\section*{Premises and notation}

\textbf{Lecturer:} A trench has vertical walls, width $w$ and depth $H$. Floor and walls start with the same accelerator coverage $q$, counted as a fraction of a saturated layer, with $0<q<1$. The height $y$ is measured from the original floor, and $t=0$ is the start of deposition. Four premises carry the first three problems:
\begin{itemize}
\item Accelerator stays on the moving surface. None arrives from the electrolyte and none is lost.
\item The floor stays flat, and its accelerator is spread evenly over it.
\item The floor rises at $V=v_0+v_1\theta$, where $\theta$ is its coverage and $v_0\ge 0$, $v_1>0$ are constants.
\item The walls stand still.
\end{itemize}

\textbf{Student:} The last premise looks suspicious. The walls carry accelerator too.

\textbf{Lecturer:} Problem 4 sets the walls in motion and shows what the premise demands. First we need the solution with fixed walls.

\section*{Problem 1: Coverage of the rising floor}

Find $\theta$ when the floor has reached height $y$.

\subsection*{Solution}

\textbf{Student:} The floor has width $w$ at the start and width $w$ later. With no supply from the electrolyte, its coverage should remain $q$.

\textbf{Lecturer:} The floor's area is constant, but the wall area shrinks. A rise $dy$ buries a strip of height $dy$ on each wall, and the accelerator of both strips stays on the surface. Count the accelerator per unit length of trench, in units of a saturated layer. The floor holds $w\theta$ and the two exposed walls hold $2(H-y)q$. Conservation gives
\begin{equation}
w\theta+2(H-y)q=wq+2Hq .
\end{equation}
The depth cancels:
\begin{equation}
\theta=q\left(1+\frac{2y}{w}\right).
\end{equation}

\textbf{Student:} So a deeper trench does not enrich its floor faster?

\textbf{Lecturer:} Not at a given height. The floor has collected the accelerator of the wall it has passed, and the wall above it has contributed nothing yet.

\section*{Problem 2: Height as a function of time}

Find $y(t)$ from $y(0)=0$.

\subsection*{Solution}

\textbf{Student:} Coverage is linear in height, and speed is linear in coverage. I would expect a parabola in time.

\textbf{Lecturer:} A parabola needs a speed linear in time. Here the speed is linear in height. Define
\begin{equation}
V_0=v_0+v_1q,\qquad k=\frac{2v_1q}{w},
\end{equation}
so that $V_0$ is the initial speed and $k$ is a rate. The growth law becomes
\begin{equation}
V=\frac{dy}{dt}=V_0+ky .
\end{equation}
Differentiate once more:
\begin{equation}
\frac{dV}{dt}=k\frac{dy}{dt}=kV .
\end{equation}
Hence $V=V_0e^{kt}$, and integration from $y(0)=0$ gives
\begin{equation}
y=\frac{V_0}{k}\left(e^{kt}-1\right)
=\frac{w(v_0+v_1q)}{2v_1q}\left(e^{2v_1qt/w}-1\right).
\end{equation}

\textbf{Student:} The prefactor contains $1/q$. Does the height blow up when the accelerator is removed?

\textbf{Lecturer:} The exponent vanishes along with $q$. Since $(e^{kt}-1)/k\to t$ as $k\to0$, the height tends to $v_0t$, the growth of a surface without accelerator.

\section*{Problem 3: Saturation}

Find the height and time at which the floor becomes saturated, assuming the trench is deep enough.

\subsection*{Solution}

\textbf{Lecturer:} Set $\theta=1$ in the coverage formula:
\begin{equation}
y_s=\frac{w(1-q)}{2q}.
\end{equation}
The floor reaches this height inside the trench if $y_s\le H$.

\textbf{Student:} Where did the kinetics go? Surely a stronger accelerator saturates the floor lower down.

\textbf{Lecturer:} With fixed walls, the height follows from counting accelerator, so $v_0$ and $v_1$ drop out. They enter the time. At saturation the speed is $v_0+v_1$, and $V=V_0e^{kt}$ gives
\begin{equation}
t_s=\frac{w}{2v_1q}\ln\frac{v_0+v_1}{v_0+v_1q}.
\end{equation}
The exponential solution applies for $0\le t\le t_s$. Beyond that time, the coverage formula would exceed one.

\section*{Problem 4: What slow sidewalls means}

Let each wall advance at $rV_0$, where $r>0$ is a constant ratio. The case $r=1$ gives the walls the same growth law as the floor. Find the floor height, and recover Problem 2 for slow walls.

\subsection*{Solution}

\textbf{Student:} This is my objection. At $t=0$ floor and walls have the same coverage, so with one growth law they have the same speed.

\textbf{Lecturer:} Correct, and that is why $r$ must appear. A flat wall moving along its normal keeps its area, so its coverage stays $q$. The wall is taken as flat up to height $H$, and accelerator is counted below that level. The trench width is now $ws$, with
\begin{equation}
s=1-\frac{2rV_0t}{w}.
\end{equation}
Write $u=1+2y/w$. Conservation now reads
\begin{equation}
ws\,\theta+2(H-y)q=wq+2Hq,
\qquad\text{so}\qquad
\theta=\frac{qu}{s}.
\end{equation}

\textbf{Student:} Narrowing therefore raises the coverage as well.

\textbf{Lecturer:} Yes, at a given height. Let $a=v_1q/V_0$, the accelerated share of the initial speed, so that $0<a\le1$. Dividing $du/dt=(2/w)(v_0+v_1\theta)$ by $ds/dt=-2rV_0/w$ gives
\begin{equation}
\frac{du}{ds}=-\frac1r\left(1-a+\frac{au}{s}\right).
\end{equation}
The equation is linear. A trial term $u=Bs$ requires $B=-(1-a)/(a+r)$, and the homogeneous solution is proportional to $s^{-a/r}$. The initial condition $u=1$ at $s=1$ fixes its coefficient:
\begin{equation}
u=\frac{1+r}{a+r}\,s^{-a/r}-\frac{1-a}{a+r}\,s,
\qquad y=\frac w2(u-1).
\end{equation}

\textbf{Student:} That is a power law. Where is the exponential?

\textbf{Lecturer:} Use $kt=2aV_0t/w$ to write $s=1-rkt/a$. For $r\to0$ at fixed $a$ and $kt$,
\begin{equation}
s^{-a/r}=\left(1-\frac{rkt}{a}\right)^{-a/r}\to e^{kt},
\qquad
u\to\frac{e^{kt}-1+a}{a}.
\end{equation}
Then $y\to w(e^{kt}-1)/(2a)$, which is the result of Problem 2 because $a=v_1q/V_0$.

\textbf{Student:} Could I keep $r=1$ and stop early enough for the narrowing to be small?

\textbf{Lecturer:} You could, but you would lose the exponential. The lost fraction of the width is
\begin{equation}
1-s=\frac{rkt}{a}\ge rkt .
\end{equation}
For $r=1$, a small loss of width forces $kt\ll1$, where $e^{kt}-1$ reduces to $kt$ and the rise is linear. An exponential rise with $kt$ of order one in a trench of nearly constant width requires $r\ll1$. Low accelerator coverage does not replace this condition.

\textbf{Student:} And when does the floor saturate if the walls move?

\textbf{Lecturer:} Set $\theta=1$, so $u=s/q$. The remaining width fraction $s_*$ then satisfies
\begin{equation}
s_*=\left[\frac{(a+r)/q+1-a}{1+r}\right]^{-r/(a+r)},
\end{equation}
and the height and time are
\begin{equation}
y_*=\frac w2\left(\frac{s_*}{q}-1\right),
\qquad
t_*=\frac{w(1-s_*)}{2rV_0}.
\end{equation}

\section*{Problem 5: A derivatised copper seed}

A copper seed is derivatised with SPS, bis(3-sulfopropyl) disulfide, before plating in an electrolyte without accelerator. The trench is 100 nm wide and 200 nm deep, and the initial coverage is 0.4 on floor and walls. Take assumed rate constants $v_0=$ 0.5 nm/s and $v_1=$ 5 nm/s. Find the floor height and coverage after 10 s with fixed walls. Then compare saturation for fixed walls, for slow walls with an assumed ratio $r=$ 0.02, and for walls with the floor's growth law.

\subsection*{Solution}

\textbf{Lecturer:} The initial speed is $V_0=$ 2.50 nm/s and the rate is $k=$ 0.0400 s$^{-1}$. With fixed walls, Problem 2 gives a height of 30.7 nm after 10 s, and Problem 1 gives a coverage of 0.646.

\textbf{Student:} How much of that height comes from the collected accelerator?

\textbf{Lecturer:} At constant coverage the floor would have risen $V_0t=$ 25 nm. The difference, 5.74 nm, comes from the accelerator gathered from the walls. The saturation formulas of Problems 3 and 4 give the following values.

\begin{center}
\begin{tabular}{lccc}
Walls & Height (nm) & Time (s) & Width left (nm)\\
\hline
Fixed, $r=0$ & 75 & 19.7 & 100\\
Slow, $r=$ 0.02 & 72.6 & 19.1 & 98.1\\
Same law, $r=1$ & 27.8 & 7.56 & 62.2
\end{tabular}
\end{center}

All three heights lie below the trench depth, so saturation occurs inside the trench.

\textbf{Student:} The last row is far from the first. Which one describes my seed?

\textbf{Lecturer:} That depends on the wall speed, which the coverage alone does not fix. If the walls follow the floor's law, the saturation height is less than half the fixed-wall value. Fixed walls would then be a contradictory premise: by the time $t_s$, walls moving at $V_0$ would have taken up 98.6 percent of the width. The power law of Problem 4 with $r=1$ applies instead.

\textbf{Student:} And with the slow walls?

\textbf{Lecturer:} The exponential result puts saturation 2.39 nm higher and 0.601 s later than the moving-wall solution. For the model seed with slow walls, the floor therefore follows
\begin{equation}
y\simeq\frac{w(v_0+v_1q)}{2v_1q}\left(e^{2v_1qt/w}-1\right)
\end{equation}
up to saturation near $y_s=w(1-q)/(2q)$. The formula becomes an equality in the limit $r\to0$.

How slow must the walls be for the fixed-wall saturation height to hold? The plot shows the floor height at saturation against $r$, with $w=$ 100 nm, $q=$ 0.4, $v_0=$ 0.5 nm/s and $v_1=$ 5 nm/s held fixed. The height stays close to the fixed-wall value for small $r$ and falls steadily below it as the walls speed up, reaching 27.8 nm at $r=1$.

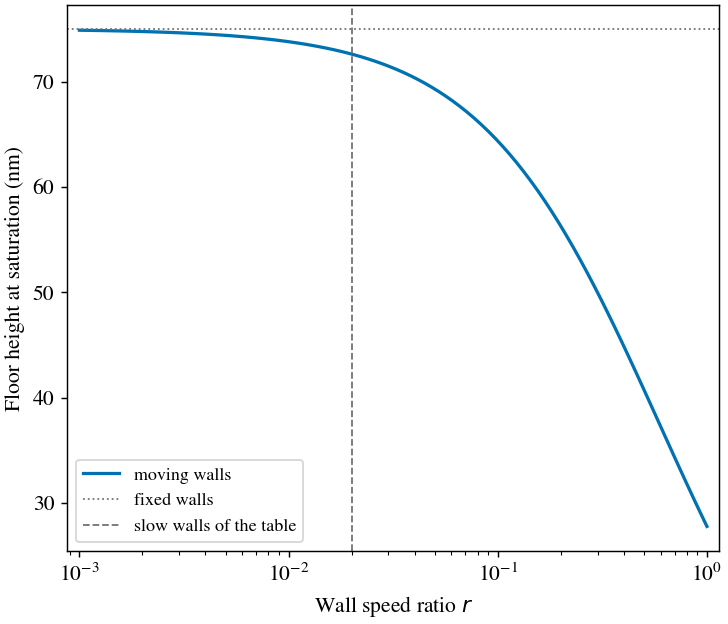

